Does strain from the substrate change the beat length of magic thicknesses in Pb(111) on Si(111)?

I am working through the even–odd effect in thin metal films. The film energy oscillates with the number of layers N as cos(2k_F d N + phase), where k_F is the Fermi wave number and d the layer spacing. If 2k_F d differs from the nearest odd multiple of π by δ, preferred thicknesses come every two layers, and the preference switches between even and odd every π/|δ| layers.

To get a number for Pb(111) I would take k_F and d from the bulk crystal. But the film is attached to silicon, which can stretch or compress it. At which step have I assumed that it doesn't? What is the first correction if it does, and can a strain of a fraction of a percent matter?

Answer

The assumption enters when 2k_F d is given its bulk value. In the free-electron model set up below, this product depends on the shape of the unit cell and not on its size. A uniform contraction leaves it unchanged, while a stretch in the plane of the film lowers it. The effect on the beat is magnified because δ is a small difference of two larger numbers. In the model of Pb on Si, a stretch of 0.263 % shortens the interval between reversals from 7.42 to 6.89 layers.

1. Which k_F and which d stand in the cosine

Take a film of N close-packed layers with spacing d and area A per atom in each layer. Each atom contributes Z free electrons of mass m. The density, Fermi wave number and Fermi energy of the interior are

n = Z/(Ad),   k_F = (3π²n)^(1/3),   μ = ħ²k_F²/(2m).

Here A and d belong to the film as it sits on the substrate, and nothing is yet assumed about their values. Represent the vacuum and the substrate by hard walls a distance L = Nd + b apart, with an offset b to be fixed below. Hold the electrons at the chemical potential μ with zero-temperature occupations, so that the energy to compare is the grand potential Ω per unit area.

With x = k_F L/π, the subbands start at the energies E_j = μj²/x², and those with 1 ≤ j ≤ x are occupied. Each has the density of states m/(πħ²) per unit area, spin included, and contributes −m(μ − E_j)²/(2πħ²) to Ω. Therefore

Ω = −Ω₀ Σ (1 − j²/x²)²,   Ω₀ = mμ²/(2πħ²),   (1)

with the sum over occupied subbands. Let s be the fractional part of x, so that the last term has j = x − s. The formulas for sums of powers of integers give

Ω/Ω₀ = −8x/15 + 1/2 + (4/3) s(s − 1/2)(s − 1)/x² + O(1/x³).   (2)

The number of electrons per unit area follows in the same way:

(k_F²/2π) Σ (1 − j²/x²) = (k_F²/2π) [2x/3 − 1/2 + O(1/x)].

Choose b so that the first two terms equal nNd, the number supplied by the atoms. This requires b = 3π/(4k_F), and then

x = θN/(2π) + 3/4,   where θ = 2k_F d.   (3)

The first two terms of (2) are thus a linear function of N. Their total is unchanged when a film splits into regions of different thickness with the same total area and number of atoms, so they select no thickness. Call the remainder Ω_osc, and call N preferred when Ω_osc is negative.

The cubic s(s − 1/2)(s − 1) is positive for 0 < s < 1/2 and negative for 1/2 < s < 1. It has the sign of sin 2πs, and its first Fourier term is (3/(2π³)) sin 2πs. By (3), sin 2πs = −cos θN. At order 1/x², then, Ω_osc has the sign of cos(θN + π). This is your cosine, and it contains the k_F and d of the actual film.

2. The beat

Write θ = qπ + δ, with qπ the nearest odd multiple of π. For integer N,

cos θN = (−1)^N cos δN.

Even N are preferred where cos δN is positive, and odd N where it is negative. The preference reverses at the zeros of this envelope,

N_r = (r − 1/2)Λ,   Λ = π/|δ|,   r = 1, 2, 3, …   (4)

I call Λ the beat length. A different constant phase in the cosine would move all the zeros together and leave their spacing Λ unchanged. The argument requires θ to be independent of N, but so far it has not required θ to have its bulk value.

3. Where the assumption enters

Inserting the density into θ = 2k_F d gives

θ = 2 (3π²Z d²/A)^(1/3).   (5)

The lattice appears through the pure number d²/A. If all lengths change by a common factor, k_F and d change inversely and θ stays the same. Free thermal expansion of a cubic crystal therefore has no effect on Λ in this model.

For the (111) layers of an undistorted fcc crystal with cube edge a,

d = a/√3,   A = √3 a²/4,   d²/A = 4/(3√3).

Using this value of d²/A is the assumption: it says that the film is still cubic. The cube edge cancels, and

θ₀ = 2 (4π²Z/√3)^(1/3).

For the model of lead take an assumed Z = 4 free electrons per atom. Then θ₀ = 9.002, the nearest odd multiple of π is 3π, and

δ₀ = θ₀ − 3π = -0.423,   Λ₀ = π/|δ₀| = 7.42 layers.

These numbers, and all the beat lengths below, belong to the model.

4. Dropping the assumption

Let the substrate impose an equal strain ε along all directions in the plane, positive for stretching, uniform through the film and independent of N. Measure it from the stress-free cubic crystal at the same temperature, and call the strain along the normal ε⊥. Then A is multiplied by (1 + ε)² and d by 1 + ε⊥, so (5) becomes

θ = θ₀ [(1 + ε⊥)/(1 + ε)]^(2/3).   (6)

The normal strain follows from the condition that the top surface carries no load. Use linear elasticity with the cubic constants C₁₁, C₁₂ and C₄₄. In the cube axes the film normal is (1, 1, 1)/√3. The strain tensor then has three equal diagonal components (2ε + ε⊥)/3, and all its off-diagonal components are (ε⊥ − ε)/3. Hooke's law gives the diagonal and off-diagonal stresses

σ₁₁ = (C₁₁ + 2C₁₂)(2ε + ε⊥)/3,

σ₁₂ = 2C₄₄(ε⊥ − ε)/3.

The principal stresses of such a tensor are σ₁₁ + 2σ₁₂ along the normal and σ₁₁ − σ₁₂ in the plane. Setting the first to zero gives

ε⊥ = −Dε,   D = 2(C₁₁ + 2C₁₂ − 2C₄₄)/(C₁₁ + 2C₁₂ + 4C₄₄).   (7)

The stress in the plane is then Yε, with Y = 2C₄₄(1 + D), and the elastic energy per unit area is Yε²Nd. This energy is linear in N, so it joins the terms that select no thickness. The strain acts on the preference through θ.

Expanding (6) to first order in the strain, with (7), gives

θ = θ₀(1 − Γε),   Γ = (2/3)(1 + D) = 2(C₁₁ + 2C₁₂)/(C₁₁ + 2C₁₂ + 4C₄₄).   (8)

An elastically stable cubic crystal has C₁₁ + 2C₁₂ > 0 and C₄₄ > 0. Hence Γ lies between 0 and 2, and stretching lowers θ.

The multiple qπ does not move with the strain, so the whole change of θ goes into the detuning: δ = δ₀ − Γθ₀ε. As long as δ keeps its sign and qπ remains the nearest odd multiple,

Λ = Λ₀/(1 + Kε),   K = −Γθ₀/δ₀.   (9)

The first correction is therefore

(Λ − Λ₀)/Λ₀ = −Kε + O(K²ε²).   (10)

Stretching shortens the beat if δ₀ is negative and lengthens it if δ₀ is positive. The two forms have different conditions: (9) needs |ε| ≪ 1, while its expansion (10) needs |Kε| ≪ 1 as well.

5. The size for Pb on Si

The compiled room-temperature elastic constants of Pb, listed by Blaschke, are C₁₁ = 49.66 GPa, C₁₂ = 42.31 GPa and C₄₄ = 14.98 GPa. They give

D = 1.07,   Γ = 1.38,   Y = 62.1 GPa.

Two contributions make up Γ. The layer spacing changes by the fraction −Dε = −1.07 ε. The volume per atom changes by the fraction (2 − D)ε, so k_F changes by −(2 − D)ε/3 = −0.309 ε. They have the same sign, and the spacing supplies the larger part.

The magnification is θ₀/|δ₀| = 21.3, which makes K = 29.4. The beat lengths in layers for four chosen strains are:

ε = -1.0 %:   10.52 from (9),   9.61 from (10)
ε = -0.5 %:   8.70 from (9),   8.51 from (10)
ε = +0.5 %:   6.47 from (9),   6.33 from (10)
ε = +1.0 %:   5.74 from (9),   5.24 from (10)

To tie the strain to the substrate, suppose that the film is stress-free at T₀ = 300 K and is then cooled to T = 200 K. Take the silicon thick enough to set the lengths in the plane, and let the film neither slip nor flow plastically. With linear expansion coefficients α, lengths in the plane shrink by the fraction α_Si(T₀ − T), whereas free lead would shrink by α_Pb(T₀ − T). To first order the film is left with

ε = (α_Pb − α_Si)(T₀ − T).

The compiled values at 293 K from Kaye and Laby are α_Pb = 28.9 ppm/K and α_Si = 2.6 ppm/K. In the model these coefficients and the elastic constants are held fixed over the cooling interval. The result is a stretch ε = 0.263 %, carried by a stress of 163 MPa.

This strain lowers θ by 0.36 % and moves δ from -0.423 to -0.456. The first correction (10) shortens the beat by 7.7 %. The unexpanded form (9) gives Λ = 6.89 layers, a shortening of 7.2 %.

How far does the strain move the beat length, and how well does the first correction follow it? The plot shows Λ from (9) and from (10) against ε, with Λ₀ = 7.42 layers and K = 29.4 held fixed, and marks the stretch of 0.263 % left by cooling. The two forms are still close at that stretch, but at larger strains of either sign (9) bends away above the straight line (10), so a compression lengthens the beat more than an equal stretch shortens it.

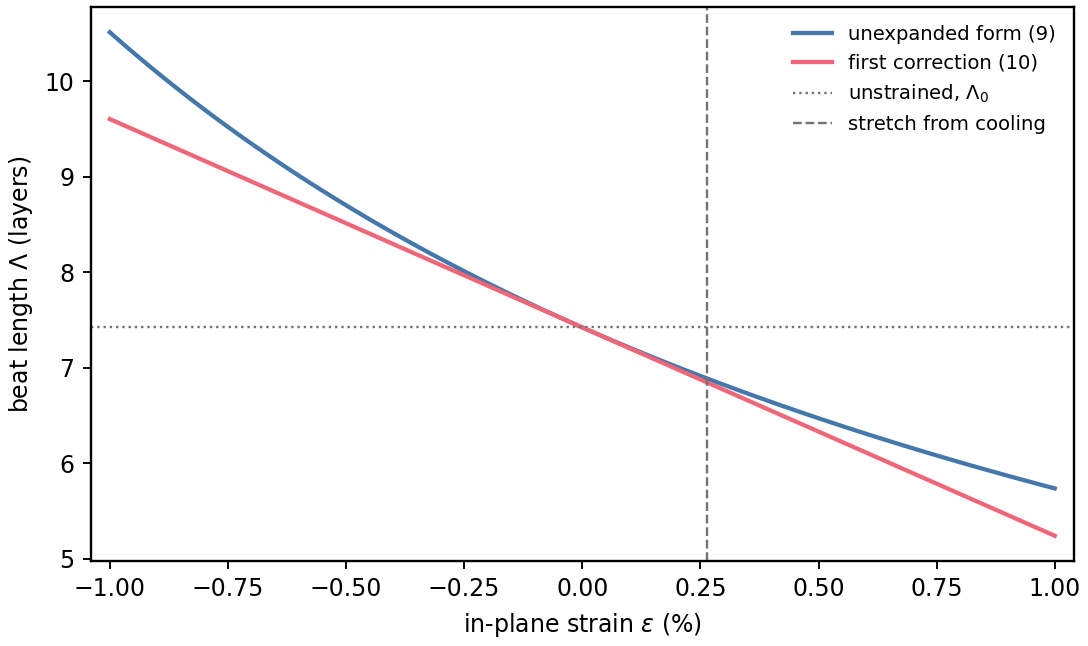

6. What changes for individual thicknesses

The constant 3/4 in (3) does not depend on the strain, so each reversal in (4) moves by the same fraction as Λ. The displacement in layers grows with thickness:

first reversal:   N = 3.71 unstrained,   3.44 strained
second reversal:   N = 11.13 unstrained,   10.33 strained
third reversal:   N = 18.56 unstrained,   17.22 strained

The second reversal passes through N = 11 and the third through N = 18. Both thicknesses are preferred in the unstrained model film and lose that status in the strained one. The finite sum (1), evaluated without the expansion in 1/x, gives the same changes of sign in Ω_osc/Ω₀:

N = 11:   −1.7 × 10⁻⁵ unstrained,   +5.3 × 10⁻⁵ strained
N = 18:   −1.9 × 10⁻⁵ unstrained,   +2.5 × 10⁻⁵ strained

The change of beat length depends on the strain being the same at every thickness. By (8), the argument of the cosine is θ₀N − Γθ₀Nε, so the strain enters through the product Nε. If the strain instead falls with thickness as ε = ε₁/N, with ε₁ a constant, the added term is the constant phase −Γθ₀ε₁. The zeros of the envelope then shift together and keep the spacing Λ₀.

Equation (9) thus holds for free electrons between hard walls at the Fermi energy of the film's interior, at leading order in 1/N, in a linearly elastic (111) film whose strain is uniform and independent of thickness. Under these premises, cooling the model Pb film on Si by 100 K takes 0.53 layers off each interval between even–odd reversals.